Thermodynamic length and the friction tensor for slow driving

1. Premises

A system with a finite number of states n is in contact with a heat bath at temperature T, and β = 1/(k_B T). Its energies E_n(λ) depend on control parameters λ = (λ_1, …, λ_d). Repeated control indices i, j, l are summed, sums over states are written out, and ∂_i = ∂/∂λ_i. We make four assumptions.

(a) The probabilities p_n obey the master equation

dp/dt = M(λ) p.  (1)

For n ≠ m, M_nm is the rate of jumps from m to n, and the diagonal elements make each column sum to zero. At every λ the nonzero rates connect all states.

(b) The rates satisfy detailed balance, M_nm π_m = M_mn π_n, with π_n = exp[β(F − E_n)] and the free energy F = −k_B T ln Σ_n exp(−βE_n).

(c) Energies and rates are smooth functions of λ. The protocol is λ(t) = Λ(t/t_f), where the shape Λ(s) is twice continuously differentiable on 0 ≤ s ≤ 1. Slow driving means large duration t_f at fixed shape, so the velocities v_i = dλ_i/dt = Λ_i′/t_f are of order 1/t_f.

(d) The system starts in equilibrium, p(0) = π(λ(0)).

Work is counted positive when done on the system. Angle brackets denote equilibrium averages at fixed λ.

2. Excess power

Define the conjugate forces X_i(n) = −∂_i E_n and their fluctuations δX_i = X_i − ⟨X_i⟩. Differentiating F and π gives

∂_i F = −⟨X_i⟩,  ∂_i π_n = β π_n δX_i(n).  (2)

Work is the change of energy caused by moving the controls while the state stays fixed. The mean power is therefore P = −v_i Σ_n p_n X_i(n). Subtracting dF/dt and introducing the lag δp = p − π, we obtain the excess power

P_ex = P − dF/dt = −v_i Σ_n δX_i(n) δp_n.  (3)

Here X_i could be replaced by δX_i because the components of δp sum to zero. The excess work is the time integral of P_ex, namely W_ex = W − ΔF, where W is the mean work and ΔF is the difference of F between the end points.

3. Relaxation at fixed controls

For vectors over the states introduce the scalar product (a, b) = Σ_n a_n b_n/π_n, with norm ‖a‖. Detailed balance says that M_nm/π_n is symmetric in n and m, so M is self-adjoint in this product. Using the vanishing column sums to eliminate the diagonal elements gives

(a, Ma) = −½ Σ_{n≠m} M_nm π_m (a_n/π_n − a_m/π_m)².  (4)

The right side is never positive. Because the states are connected, it vanishes just when a is proportional to π. Hence M has the single null vector π, and its other orthonormal eigenvectors φ_α have eigenvalues −ν_α < 0. Let ν_min be the smallest of the rates ν_α along the path. It is positive, since the eigenvalues are continuous and the path is compact.

Since (π, a) = Σ_n a_n, the φ_α span the vectors whose components sum to zero. On that subspace M is invertible, and

M⁻¹ = −∫₀^∞ exp(Mτ) dτ,  (5)

as one sees by applying both sides to each φ_α.

4. The lag under slow driving

Let b_i be the vector with components π_n δX_i(n), which sum to zero. By (2), dπ/dt = β v_j b_j. Inserting p = π + δp into (1) and using Mπ = 0 gives

dδp/dt = M δp − β v_j b_j.  (6)

Write δp = q + r, where q is chosen to make the right side of (6) vanish. By (5),

q = −β v_j ∫₀^∞ exp(Mτ) b_j dτ,  (7)

with M and b_j taken at the current λ. This is the part of the lag that is linear in the velocities. By premise (c), q is of order 1/t_f and dq/dt is of order 1/t_f².

The remainder obeys dr/dt = Mr − dq/dt, with r(0) = −q(0) by premise (d). Its components sum to zero, so (r, Mr) ≤ −ν_min ‖r‖². The norm itself depends on time through π, and

d‖r‖²/dt = 2(r, Mr) − 2(r, dq/dt) − Σ_n (r_n²/π_n) d ln π_n/dt.

Take t_f large enough that, for all n and t,

|d ln π_n/dt| ≤ ν_min.  (8)

The last term is then at most ν_min ‖r‖², and the Cauchy–Schwarz inequality applied to the middle term yields

d‖r‖/dt ≤ −½ ν_min ‖r‖ + ‖dq/dt‖.

Integration gives

‖r(t)‖ ≤ ‖q(0)‖ exp(−ν_min t/2) + (2/ν_min) max ‖dq/dt‖.  (9)

In (3) the remainder is multiplied by a velocity of order 1/t_f. The first term of (9) is of order 1/t_f and lasts for a time of order 1/ν_min. The second is of order 1/t_f² and lasts for the time t_f. Each therefore contributes at most a term of order 1/t_f² to W_ex.

5. The friction tensor

Equation (3) reads P_ex = −v_i (b_i, δp). Replacing δp by q gives the linear-response excess power

P_ex = v_i ζ_ij v_j,  ζ_ij = β ∫₀^∞ (b_i, exp(Mτ) b_j) dτ.  (10)

The matrix element [exp(Mτ)]_nm is the probability of being in n at time τ after starting in m, at fixed controls. The integrand is thus an equilibrium correlation function:

(b_i, exp(Mτ) b_j) = Σ_n Σ_m δX_i(n) [exp(Mτ)]_nm π_m δX_j(m) = ⟨δX_i(τ) δX_j(0)⟩.

The friction tensor is therefore

ζ_ij(λ) = β ∫₀^∞ ⟨δX_i(τ) δX_j(0)⟩ dτ.  (11)

Expanding b_i and b_j in the eigenvectors and integrating each exponential gives

ζ_ij = β Σ_α (b_i, φ_α)(b_j, φ_α)/ν_α.

This matrix is symmetric and positive semidefinite. The form v_i ζ_ij v_j vanishes just when v_i b_i = 0, that is, when the motion of the controls shifts all energies equally. We choose controls that contain no such direction, so ζ is positive definite. Under a change of control coordinates the δX_i transform by the chain rule as the components of a gradient. Hence ζ transforms as a covariant tensor and defines a Riemannian metric on control space.

6. Thermodynamic length and optimal protocols

Integrate (10) over time, substitute s = t/t_f and include the estimate (9):

W_ex = A/t_f + O(1/t_f²),  A = ∫₀¹ Λ_i′ ζ_ij Λ_j′ ds.  (12)

The thermodynamic length of the path is

L = ∫₀¹ (Λ_i′ ζ_ij Λ_j′)^(1/2) ds.  (13)

It has the dimension (energy × time)^(1/2). Its integrand is homogeneous of degree one in Λ′, so L does not depend on the pace at which the path is traversed. The Cauchy–Schwarz inequality for this integrand and the constant function 1 gives L² ≤ A. To leading order in 1/t_f, therefore,

W_ex ≥ L²/t_f.  (14)

Equality holds if and only if the integrand of (13) is constant. By (10), this means that the excess power has the constant value L²/t_f².

The least value of A between given end points thus belongs to a shortest path traversed at constant excess power. A minimising shape satisfies the Euler–Lagrange equations of A, which are d(2ζ_ij Λ_j′)/ds = (∂_i ζ_jl) Λ_j′ Λ_l′. Carrying out the derivative and symmetrising in j and l gives

ζ_ij Λ_j″ + ½ (∂_l ζ_ij + ∂_j ζ_il − ∂_i ζ_jl) Λ_j′ Λ_l′ = 0.  (15)

This is the geodesic equation of the metric ζ. Multiplying it by Λ_i′ gives d(Λ_i′ ζ_ij Λ_j′)/ds = 0, so its solutions have constant excess power.

For a single control the shortest path is the monotonic one. Constant power then requires

|dλ/dt| = L/(t_f √ζ),  L = |∫ √ζ dλ|,  (16)

where the integral runs between the end points. The control moves slowly where the friction is large.

7. The breathing trap

Consider an overdamped particle in the potential kx²/2, with the stiffness k > 0 as the control. It obeys γ dx/dt = −kx + ξ, where γ is the drag coefficient and ξ is Gaussian white noise of zero mean and correlation 2γ k_B T δ(t − t′). The states are now continuous, so we derive the lag directly. By Itô's rule the mean square displacement σ obeys

γ dσ/dt = −2kσ + 2k_B T.

The lag δσ = σ − k_B T/k then satisfies

dδσ/dt = −(2k/γ) δσ + (k_B T/k²) dk/dt.

This is a scalar equation of the form (6), and the argument of section 4 gives δσ = γ k_B T (dk/dt)/(2k³) to leading order. The excess power is ½ δσ dk/dt, so

ζ(k) = γ k_B T/(4k³).  (17)

Formula (11) gives the same result. The force is X = −x²/2, and at fixed k the position is a Gaussian process with ⟨x(τ)x(0)⟩ = (k_B T/k) exp(−kτ/γ). Wick's theorem gives ⟨δX(τ)δX(0)⟩ = ½ (k_B T/k)² exp(−2kτ/γ), whose integral multiplied by β is (17).

Since √ζ dk = −(γ k_B T)^(1/2) d(k^(−1/2)), condition (16) makes k^(−1/2) linear in time. Between the stiffnesses k_0 and k_f,

k(t)^(−1/2) = (1 − t/t_f) k_0^(−1/2) + (t/t_f) k_f^(−1/2),

W_ex = γ k_B T (k_f^(−1/2) − k_0^(−1/2))²/t_f.

8. The single-electron box

A metal island is coupled to a lead by a tunnel junction and to a gate by a capacitance C_g. With n extra electrons its energy is E_n = E_C (n − n_g)². Here E_C is the charging energy, and the gate voltage V_g sets n_g = C_g V_g/e, with e the elementary charge. The model retains the states n = 0 and 1, which are degenerate at n_g = ½. For these states

E_n = E_C n_g² + nε,  ε = E_C (1 − 2n_g).

We use u = βε as the control. The first term of E_n is the same for both states and drops out of the force fluctuation, leaving δX = −k_B T δn.

Assume sequential tunnelling at golden-rule rates, with energy-independent amplitudes and densities of states that are absorbed into a tunnel resistance R_T. The electrons of lead and island follow the Fermi function f(E) = 1/[exp(βE) + 1]. The rate for 0 → 1 is then

w₊ = (e²R_T)⁻¹ ∫ f(E) [1 − f(E − ε)] dE,

integrated over all E. The integrand equals [f(E − ε) − f(E)]/[exp(u) − 1], and the difference of Fermi functions integrates to ε. The reverse rate w₋ follows by changing the sign of ε. With w₀ = k_B T/(e²R_T),

w₊ = w₀ u/[exp(u) − 1],  w₋ = w₀ u/[1 − exp(−u)].

Their ratio is exp(−u), as premise (b) requires. The master equation becomes dp_1/dt = −ν(p_1 − π_1), with

π_1 = 1/[exp(u) + 1],  ν = w₊ + w₋ = w₀ u coth(u/2) ≥ 2w₀.

Consequently ⟨δn(τ)δn(0)⟩ = π_0 π_1 exp(−ντ), where π_0 π_1 = 1/[4 cosh²(u/2)]. Equation (11) gives

ζ(u) = k_B T π_0 π_1/ν = e²R_T g(u),  g(u) = tanh(u/2)/[4u cosh²(u/2)].  (18)

The function g is even and falls monotonically with |u| from g(0) = 1/8. The friction peaks at degeneracy, where the charge variance is largest and the relaxation is slowest.

Let the gate carry the box from u = u₀ > 0 to u = −u₀. This exchanges the two energies, so ΔF = 0 and all the mean work is excess work. Define

J = ∫ g du,  ℓ = ∫ √g du,

both taken from −u₀ to u₀. A linear ramp has |du/dt| = 2u₀/t_f, and the length of the path is L = (e²R_T)^(1/2) ℓ. Equations (12) and (14) give, to leading order,

W_lin = 2u₀ J e²R_T/t_f,  W_min = ℓ² e²R_T/t_f.  (19)

By (16), the optimal ramp reaches the value u at the time given by

t/t_f = (1/ℓ) ∫_u^u₀ √g(u′) du′.  (20)

9. Numerical illustration

Take a model box with the assumed parameters E_C = 0.2 meV and R_T = 10⁶ Ω. At T = 0.1 K the gate moves n_g from 0.3 to 0.70 in t_f = 0.1 ms. Then u₀ = 9.28 and w₀ = 5.38 × 10⁷ s⁻¹, and quadrature gives J = 0.426 and ℓ = 1.87.

To check condition (8), note that |d ln π_n/du| ≤ 1 and ν_min = 2w₀. The optimal ramp is fastest at its ends, where |du/dt| = ℓ/[t_f √g(u₀)] is 0.055 times ν_min. For the linear ramp the ratio is 0.0017. Both ramps satisfy (8).

The squared length is L² = 9.02 × 10⁻³² J s, and (19) gives

W_lin = 0.00147 k_B T,  W_min = 6.54 × 10⁻⁴ k_B T.

The fractions of t_f at which the two ramps reach a given gate charge follow from the linear law and from (20):

n_g | t/t_f, linear | t/t_f, optimal
0.30 | 0 | 0
0.35 | 0.125 | 0.008
0.40 | 0.250 | 0.038
0.45 | 0.375 | 0.156
1/2 | 1/2 | 1/2

The second half of each ramp follows by symmetry about degeneracy. The optimal ramp spends 69% of its time between n_g = 0.45 and 0.55, against 25% for the linear ramp. It holds the excess power at 9.02 × 10⁻²⁴ W, whereas the linear ramp reaches a peak of 1.11 × 10⁻²² W at degeneracy. For the same end points and duration, the geodesic protocol lowers the excess work of the model box by a factor of 2.25.

Equation (20) fixes the whole course of the optimal ramp, and the figure shows the fraction t/t_f at which it reaches each gate charge, for E_C = 0.2 meV and the same end points at T = 0.1 K, 0.2 K and 0.5 K. The curves are steepest at degeneracy, where the friction peaks and the gate moves most slowly. At higher temperature the friction peak covers a wider range of n_g, and the optimal ramp approaches the linear one.

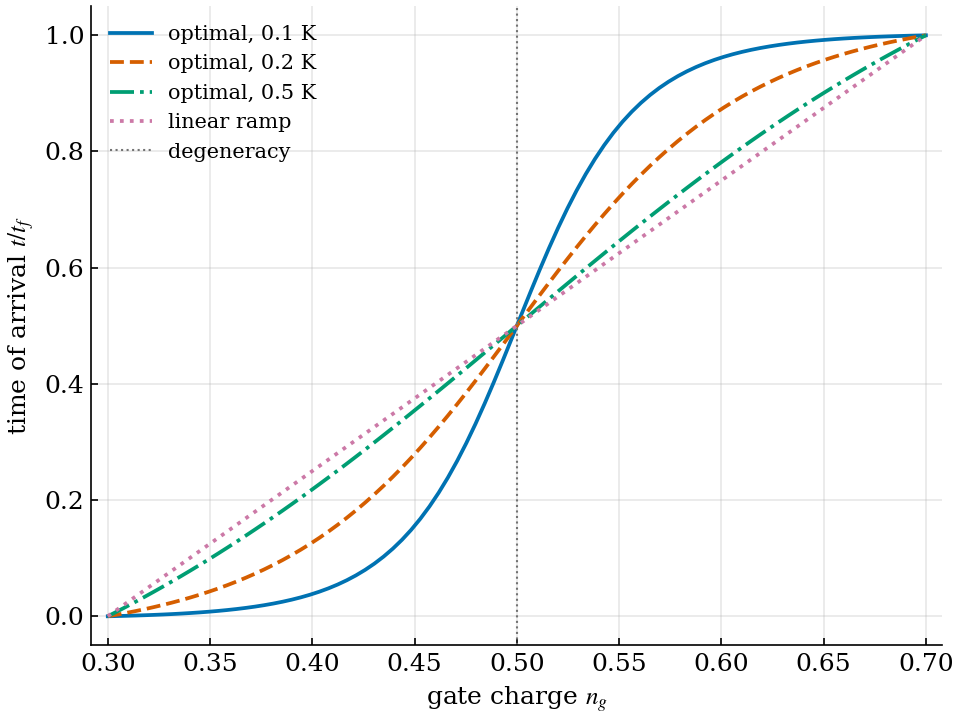

